# Maximum oscillation frequency from base resistance and collector capacitance

A bipolar transistor with transition frequency $f_T$, base resistance $R_B$ and collector–base capacitance $C_{jc}$ has, under the premises below, the unilateral gain and maximum oscillation frequency

$$U=\frac{f_T}{8\pi R_B C_{jc} f^2},\qquad f_{\max}=\sqrt{\frac{f_T}{8\pi R_B C_{jc}}}.$$

This guide derives both. At each **Predict** mark, write down your answer before reading on.

## 1. Premises and conventions

Signals are small, so the transistor is linear. They vary as $e^{j\omega t}$ with $\omega=2\pi f>0$, and phasors are peak values. The emitter is the common terminal. Port 1 lies between base and emitter, port 2 between collector and emitter. The currents $i_1$ and $i_2$ flow into the transistor.

The model has four elements:

- a resistance $R_B>0$ from the base terminal to an internal base node, whose voltage against the emitter is $v_b$;
- a capacitance $C_\pi>0$ from the internal base to the emitter;
- a capacitance $C_{jc}>0$ from the internal base to the collector;
- a current source $g_m v_b$ from collector to emitter, with $g_m$ real and positive.

The model has no recombination current in the base, a premise that Section 7 relaxes. It also has no emitter or collector resistance, no output conductance and no delay in the current source. The abbreviation

$$C=C_\pi+C_{jc}$$

will appear often.

## 2. Where the transition frequency enters

**Predict:** with the collector shorted to the emitter, which capacitances must the base current charge?

With $v_2=0$, both capacitances have the voltage $v_b$ across them. The port currents are

$$i_1=j\omega C v_b,\qquad i_2=(g_m-j\omega C_{jc})v_b.$$

The second term in $i_2$ is the current that leaves through $C_{jc}$ into the short. Division gives

$$\frac{i_2}{i_1}=\frac{g_m}{j\omega C}-\frac{C_{jc}}{C}=\frac{f_T}{jf}-\frac{C_{jc}}{C},\qquad f_T=\frac{g_m}{2\pi C}.$$

This defines $f_T$: it is the coefficient of the $1/(jf)$ part of the short-circuit current gain. The constant $-C_{jc}/C$ is feedthrough. It stays in the derivation, so no approximation is made here. The resistance $R_B$ does not enter, because the ratio is taken at a given base current.

Notice that $f_T$ contains the full capacitance $C$, including $C_{jc}$. This will matter when $C_{jc}$ is varied.

## 3. The impedance matrix

We need the voltages for arbitrary port currents. Kirchhoff's current law at the internal base and at the collector reads

$$i_1=j\omega C_\pi v_b+j\omega C_{jc}(v_b-v_2),$$

$$i_2=g_m v_b+j\omega C_{jc}(v_2-v_b).$$

**Predict:** what drops out when the two equations are added?

The current through $C_{jc}$ leaves one node and enters the other, so it cancels:

$$i_1+i_2=(g_m+j\omega C_\pi)v_b.$$

Therefore

$$v_b=z(i_1+i_2),\qquad z=\frac{1}{g_m+j\omega C_\pi}.$$

The voltage at port 1 adds the drop across the base resistance:

$$v_1=v_b+R_B i_1.$$

For port 2, solve the first current equation for $v_2$:

$$v_2=\frac{C}{C_{jc}}v_b-\frac{i_1}{j\omega C_{jc}}.$$

Inserting $v_b$ and reading off the coefficients of $i_1$ and $i_2$ gives the matrix $Z$ in $v=Zi$:

$$Z_{11}=R_B+z,\qquad Z_{12}=z,$$

$$Z_{21}=\frac{C}{C_{jc}}z-\frac{1}{j\omega C_{jc}},\qquad Z_{22}=\frac{C}{C_{jc}}z.$$

## 4. Unilateral gain

Write $R_{mn}=\operatorname{Re}Z_{mn}$. Mason's unilateral gain is defined as

$$U=\frac{|Z_{21}-Z_{12}|^2}{4\Delta},\qquad \Delta=R_{11}R_{22}-R_{12}R_{21}.$$

Mason's theorem states that $U$ of a linear two-port is unchanged when the two-port is embedded in a lossless reciprocal network at the frequency considered.

**Predict:** what does $U$ become if the embedding removes the reverse transfer, so that $Z_{12}=0$?

It becomes

$$U=\frac{|Z_{21}|^2}{4R_{11}R_{22}}.$$

To see that this is a power gain, take $R_{11}>0$ and $R_{22}>0$ and connect a source of voltage $V_s$ and impedance $Z_{11}^*$ to port 1. Its available power is $|V_s|^2/(8R_{11})$. The input current is $V_s/(2R_{11})$, because the reactances cancel. The output then acts as a source with open-circuit voltage $Z_{21}V_s/(2R_{11})$ and impedance $Z_{22}$. A load $Z_{22}^*$ receives

$$P_L=\frac{1}{8R_{22}}\left|\frac{Z_{21}V_s}{2R_{11}}\right|^2.$$

Dividing $P_L$ by the available power gives $|Z_{21}|^2/(4R_{11}R_{22})$. Thus $U$ is the conjugately matched power gain of the embedded transistor once its reverse transfer has been removed and its port resistances are positive.

### Evaluating the denominator

Let $r=\operatorname{Re}z$. Multiplying numerator and denominator of $z$ by the conjugate of its denominator gives

$$r=\frac{g_m}{g_m^2+\omega^2C_\pi^2}=g_m|z|^2.$$

The term $-1/(j\omega C_{jc})$ in $Z_{21}$ is imaginary. Hence

$$R_{11}=R_B+r,\quad R_{12}=r,\quad R_{21}=R_{22}=\frac{C}{C_{jc}}r.$$

**Predict:** if $R_B$ were zero, what would $\Delta$ be?

It would vanish, since the two rows of the real-part matrix would match in the required way. With $R_B$ present,

$$\Delta=(R_B+r)\frac{C}{C_{jc}}r-r\frac{C}{C_{jc}}r=R_B\frac{C}{C_{jc}}g_m|z|^2.$$

The base resistance therefore multiplies the whole denominator of $U$.

### Evaluating the numerator

Since $C/C_{jc}-1=C_\pi/C_{jc}$,

$$Z_{21}-Z_{12}=\frac{C_\pi}{C_{jc}}z-\frac{1}{j\omega C_{jc}}=\frac{j\omega C_\pi z-1}{j\omega C_{jc}}.$$

The definition of $z$ implies $(g_m+j\omega C_\pi)z=1$, so $j\omega C_\pi z-1=-g_mz$. Thus

$$Z_{21}-Z_{12}=-\frac{g_mz}{j\omega C_{jc}},\qquad |Z_{21}-Z_{12}|^2=\frac{g_m^2|z|^2}{\omega^2C_{jc}^2}.$$

**Predict:** which factor will cancel between numerator and denominator, and what power of frequency will remain?

The factor $|z|^2$ cancels. It carried all the frequency dependence except the explicit $1/\omega^2$:

$$U=\frac{g_m^2|z|^2}{\omega^2C_{jc}^2}\,\frac{C_{jc}}{4R_BCg_m|z|^2}=\frac{g_m}{4\omega^2R_BC_{jc}C}.$$

Now insert $g_m/C=2\pi f_T$ and $\omega^2=4\pi^2f^2$:

$$\boxed{U=\frac{2\pi f_T}{16\pi^2f^2R_BC_{jc}}=\frac{f_T}{8\pi R_BC_{jc}f^2}}$$

Within the four-element model this holds at every frequency $f>0$. Neither $f\ll f_T$ nor $C_{jc}\ll C_\pi$ was used.

## 5. Why unit gain marks the limit of oscillation

Setting $U=1$ gives a frequency. To call it the maximum oscillation frequency, we must show that oscillation is possible up to it and impossible above it. Here, oscillation means a steady sinusoid at frequency $f$, with port currents $i_1$ and $i_2$ that are not both zero, in a circuit made of the transistor and a linear passive network without signal sources.

The average power absorbed by the transistor is

$$P=\tfrac12\operatorname{Re}(i^\dagger v)=\tfrac12 i^\dagger Hi,\qquad H=\tfrac12(Z+Z^\dagger).$$

The Hermitian matrix $H$ has diagonal elements $R_{11}$ and $R_{22}$ and off-diagonal element $(Z_{12}+Z_{21}^*)/2$. Its determinant is

$$\det H=R_{11}R_{22}-\tfrac14|Z_{12}+Z_{21}^*|^2.$$

**Predict:** how can this be connected with $|Z_{21}-Z_{12}|^2$?

Expand both squares. The terms $|Z_{12}|^2+|Z_{21}|^2$ agree, and the difference is

$$|Z_{12}+Z_{21}^*|^2-|Z_{21}-Z_{12}|^2=2\operatorname{Re}(Z_{12}Z_{21}+Z_{12}Z_{21}^*)=4R_{12}R_{21}.$$

Consequently

$$\det H=\Delta-\tfrac14|Z_{21}-Z_{12}|^2=\Delta(1-U).$$

Section 4 gave $R_{11}>0$ and $\Delta>0$. The sign of $1-U$ therefore settles the matter.

**Case $U<1$.** Both $R_{11}$ and $\det H$ are positive, so $H$ is positive definite. The transistor absorbs positive power for every nonzero pair of currents. A passive network also absorbs no less than zero. In a steady sinusoid without signal sources the two absorbed powers must add to zero. This forces $i=0$, and then $v=Zi=0$. Oscillation is impossible.

**Case $U\ge1$.** Now $\det H\le0$, so $H$ has an eigenvalue that is negative or zero. Its eigenvector $i$ satisfies $i^\dagger Hi\le0$: for this pattern of currents, the transistor does not absorb net power.

**Predict:** what remains to be shown before we may say that the circuit can oscillate?

We need a passive network that accepts these currents at these voltages. The currents into the network are $q=-i$, and the port voltages are $v=Zi$. Split $v$ into a part along $q$ and a part $w$ orthogonal to it:

$$v=aq+w,\qquad a=\frac{q^\dagger v}{q^\dagger q},\qquad q^\dagger w=0.$$

Choose the network's impedance matrix at frequency $f$ as

$$Z_L=a\,\mathbf 1+\frac{wq^\dagger-qw^\dagger}{q^\dagger q}.$$

Then $Z_Lq=aq+w=v$, as required. The last term of $Z_L$ is anti-Hermitian, so

$$Z_L+Z_L^\dagger=2\operatorname{Re}(a)\,\mathbf 1,\qquad \operatorname{Re}a=-\frac{i^\dagger Hi}{i^\dagger i}\ge0.$$

The network is passive at $f$; its matrix may be non-reciprocal. Together with the transistor it obeys $(Z+Z_L)i=0$ with $i\ne0$, which is a steady oscillation.

Oscillation at $f$ is thus possible precisely when $U\ge1$.

## 6. The maximum oscillation frequency

Since $U$ falls as $1/f^2$, the condition $U\ge1$ holds up to the frequency at which $U=1$:

$$\boxed{f_{\max}=\sqrt{\frac{f_T}{8\pi R_BC_{jc}}}}$$

The gain can then be written as $U=(f_{\max}/f)^2$. Another useful form is

$$f_{\max}=\sqrt{f_Tf_x},\qquad f_x=\frac{1}{8\pi R_BC_{jc}}.$$

So $f_{\max}$ is the geometric mean of $f_T$ and $f_x$. It exceeds $f_T$ when $f_x>f_T$.

**Predict:** does halving $C_{jc}$ raise $f_{\max}$ by a factor $\sqrt2$?

It does if $f_T$ is held fixed. If $g_m$ and $C_\pi$ are held fixed instead, $f_T$ rises too. Inserting $f_T=g_m/(2\pi C)$ shows this dependence:

$$f_{\max}=\frac{1}{4\pi}\sqrt{\frac{g_m}{R_BC_{jc}(C_\pi+C_{jc})}}.$$

The factor gained by halving $C_{jc}$ is then

$$\sqrt{2\,\frac{C_\pi+C_{jc}}{C_\pi+C_{jc}/2}}>\sqrt2.$$

State what is held constant before drawing a scaling conclusion.

## 7. Adding recombination in the base

Let a conductance $g_\pi=g_m/\beta_0$ now lie parallel to $C_\pi$, where $\beta_0$ is the current gain at zero frequency. Keep the definition $f_T=g_m/(2\pi C)$.

**Predict:** will $U$ still fall as $1/f^2$ at all frequencies, or will it flatten at low frequency as the current gain does?

Replace $j\omega C_\pi$ by $g_\pi+j\omega C_\pi$ in the current equations. Then

$$z=\frac{1}{g_m+g_\pi+j\omega C_\pi},\qquad Z_{22}=z\left(\frac{C}{C_{jc}}+\frac{g_\pi}{j\omega C_{jc}}\right).$$

The other elements keep their structure: $Z_{11}=R_B+z$, $Z_{12}=z$ and $Z_{21}=Z_{22}-1/(j\omega C_{jc})$. Again $R_{21}=R_{22}$, so $\Delta=R_BR_{22}$. With $\operatorname{Re}z=(g_m+g_\pi)|z|^2$ and $\operatorname{Im}z=-\omega C_\pi|z|^2$,

$$R_{22}=\frac{|z|^2}{C_{jc}}\left[(g_m+g_\pi)C-g_\pi C_\pi\right]=\frac{|z|^2}{C_{jc}}(g_mC+g_\pi C_{jc}).$$

The numerator follows from

$$Z_{21}-Z_{12}=\frac{(g_\pi+j\omega C_\pi)z-1}{j\omega C_{jc}}=-\frac{g_mz}{j\omega C_{jc}}.$$

The factor $|z|^2$ cancels once more, leaving

$$U=\frac{f_T}{8\pi R_BC_{jc}f^2}\,\frac{1}{1+C_{jc}/(\beta_0C)}.$$

The $1/f^2$ law survives. Since $R_{11}$ and $\Delta$ remain positive, the argument of Section 5 applies, and $f_{\max}$ is divided by $\sqrt{1+C_{jc}/(\beta_0C)}$.

## 8. Numerical illustration: a silicon BJT

Consider a model silicon BJT with $f_T=$ 25 GHz. Its base resistance is assumed to be 50 Ω and its collector–base capacitance 20 fF. The frequencies below are therefore those of the model.

**Predict:** will $f_{\max}$ lie above or below $f_T$? Compare $f_T$ with $f_x$ first.

The second frequency is $f_x=$ 39.8 GHz, which is above $f_T$. The geometric mean is

$$f_{\max}=\sqrt{f_Tf_x},$$

with the value **31.5 GHz**, also above $f_T$.

To test the oscillation criterion on the full matrix, take an assumed transconductance of 0.04 A/V. Then $C=g_m/(2\pi f_T)$ is 255 fF, which leaves $C_\pi=$ 235 fF. The lowest eigenvalue of $H$ shows whether the transistor can deliver net power:

| $f$ (GHz) | $U$ | $U$ (dB) | Lowest eigenvalue of $H$ (Ω) |
|---|---|---|---|
| 10 | 9.95 | 9.98 | −219 |
| 50 | 0.398 | −4.00 | 20.2 |

The eigenvalue is negative at the first frequency, where $U>1$, and positive at the second, where $U<1$. The transistor can sustain oscillation at the first and cannot at the second.

At what frequency between these two does the transistor lose its ability to deliver net power? The plot shows the lowest eigenvalue of $H$ against frequency, with $f_T=$ 25 GHz, $R_B=$ 50 Ω, $C_{jc}=$ 20 fF and $g_m=$ 0.04 A/V held fixed. The curve passes from negative to positive values at $f_{\max}=$ 31.5 GHz, the frequency at which $U=1$.

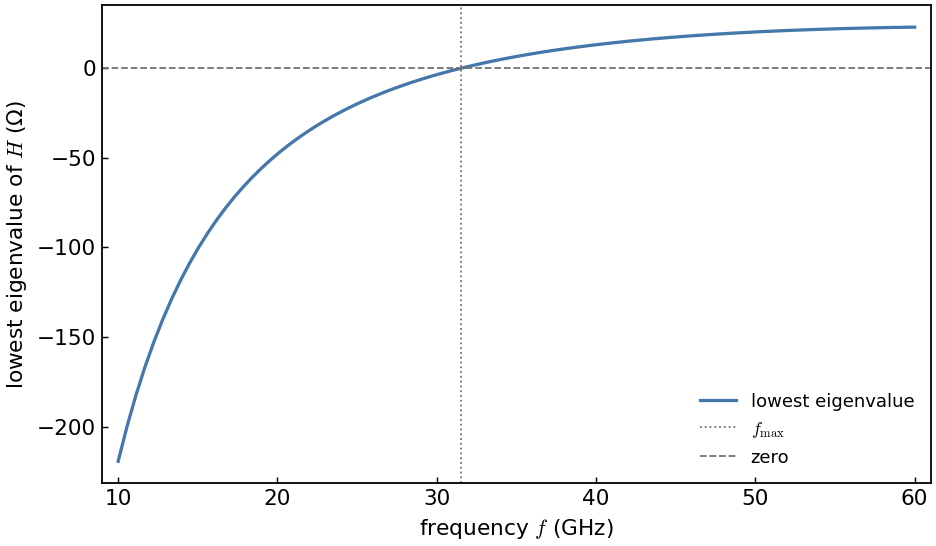

Finally, add recombination with an assumed $\beta_0=$ 100, keeping the other parameters. The correction from Section 7 lowers $f_{\max}$ by 0.039 percent.